Dear colleague,

Your frequency sweep on the epoxy-amine underfill can be inverted for both parameters of a critical gel. The readings below were made for this exercise and rounded as data are.

| $\omega$ (rad/s) | $G'$ (Pa) | $G''$ (Pa) |
|---|---|---|
| 1 | 69 | 132 |
| 10 | 335 | 675 |
| 100 | 1720 | 3330 |

Each modulus has an independent relative standard error $r$ = 2 %, rounding included. **Find $n$ and $S$ in $G(t)=St^{-n}$, $0<n<1$, with their errors.**

**Model.** I assume linear response, a cure state that stays fixed during the sweep, and the power law at all $t>0$. Times are in seconds, so $S$ is in Pa s$^n$. For strain proportional to $e^{i\omega t}$,

$$G^*=G'+iG''=i\omega\int_0^\infty St^{-n}e^{-i\omega t}\,dt .$$

The integral converges for $0<n<1$. A factor $e^{-\epsilon t}$ turns it into $S\,\Gamma(1-n)(\epsilon+i\omega)^{n-1}$, and $\epsilon\to0^+$ gives, on the principal branch,

$$G^*=S\,\Gamma(1-n)\,\omega^n\left(\cos\frac{n\pi}{2}+i\sin\frac{n\pi}{2}\right).$$

Hence $\tan\delta=G''/G'=\tan(n\pi/2)$ at every frequency.

**Inversion.** Each row gives its own $n_k=(2/\pi)\arctan(G''_k/G'_k)$: 0.693, 0.707 and 0.696. Their mean is $n$ = 0.699. With $\omega_0$ the geometric mean of the three frequencies, averaging $\ln|G^*_k|$ gives

$$\ln S=\overline{\ln|G^*|}-n\ln\omega_0-\ln\Gamma(1-n),$$

so $S$ = 50.3 Pa s$^n$.

Does a single pair of $n$ and $S$ reproduce all six readings? The plot shows them against frequency, together with the moduli of the critical gel for $n$ = 0.699 and $S$ = 50.3 Pa s$^n$. On logarithmic axes the model gives two parallel straight lines, and the readings of both moduli lie close to them.

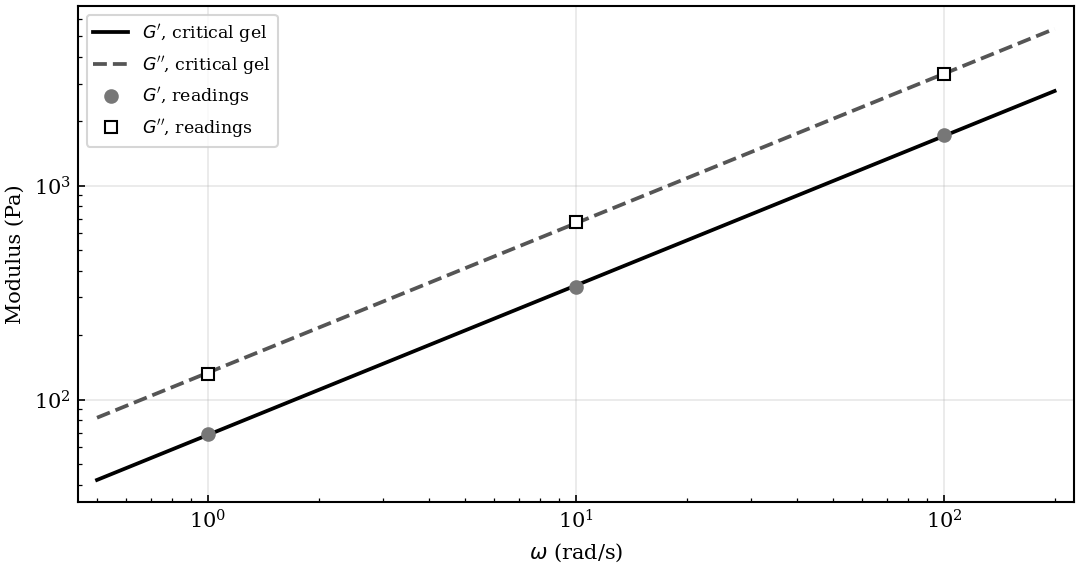

**Errors in $n$.** To first order, $d\delta=\sin\delta\cos\delta\,(d\ln G''-d\ln G')$. With $\delta=n\pi/2$, one row and the mean of three have standard errors

$$\sigma_1=\frac{\sqrt2\,r\sin n\pi}{\pi},\qquad \sigma_n=\frac{\sigma_1}{\sqrt3}.$$

These are 0.0073 and 0.0042. Every $n_k$ lies within $2\sigma_1$ of the mean, so the data are consistent with a constant loss tangent.

**Errors in $S$.** The same readings fix $n$ and $|G^*|$, so their errors must be carried together. Using $d\ln|G^*|=\cos^2\delta\,d\ln G'+\sin^2\delta\,d\ln G''$ and $K=\ln\omega_0-\psi(1-n)$, where $\psi$ is the digamma function, I get

$$d\ln S=\overline{C'\,d\ln G'+C''\,d\ln G''},$$

$$C'=\cos^2\delta+\frac{K\sin n\pi}{\pi},\qquad C''=\sin^2\delta-\frac{K\sin n\pi}{\pi}.$$

Here $C'$ = 1.70 and $C''$ = −0.703, and the relative error $\sigma_S/S=r\sqrt{(C'^2+C''^2)/3}$ is 2.1 %. Since $C'+C''=1$, a calibration factor common to all moduli multiplies $S$ by that factor and leaves $n$ unchanged.

**Cross-check.** The slope between the end frequencies,

$$m=\frac{\ln(|G^*_3|/|G^*_1|)}{\ln(\omega_3/\omega_1)},$$

must also equal $n$. It is 0.700, with standard error

$$\sigma_m=\frac{\sqrt2\,r\sqrt{\cos^4\delta+\sin^4\delta}}{\ln(\omega_3/\omega_1)},$$

or 0.0050. The end rows enter $m$ with opposite signs and the mean $n$ with equal ones, so the two errors are uncorrelated to first order. The difference $|m-n|$ is smaller than its standard error $\sqrt{\sigma_m^2+\sigma_n^2}$.

**Answer.** $n$ = 0.699 ± 0.004 and $S$ = 50.3 ± 1.1 Pa s$^n$.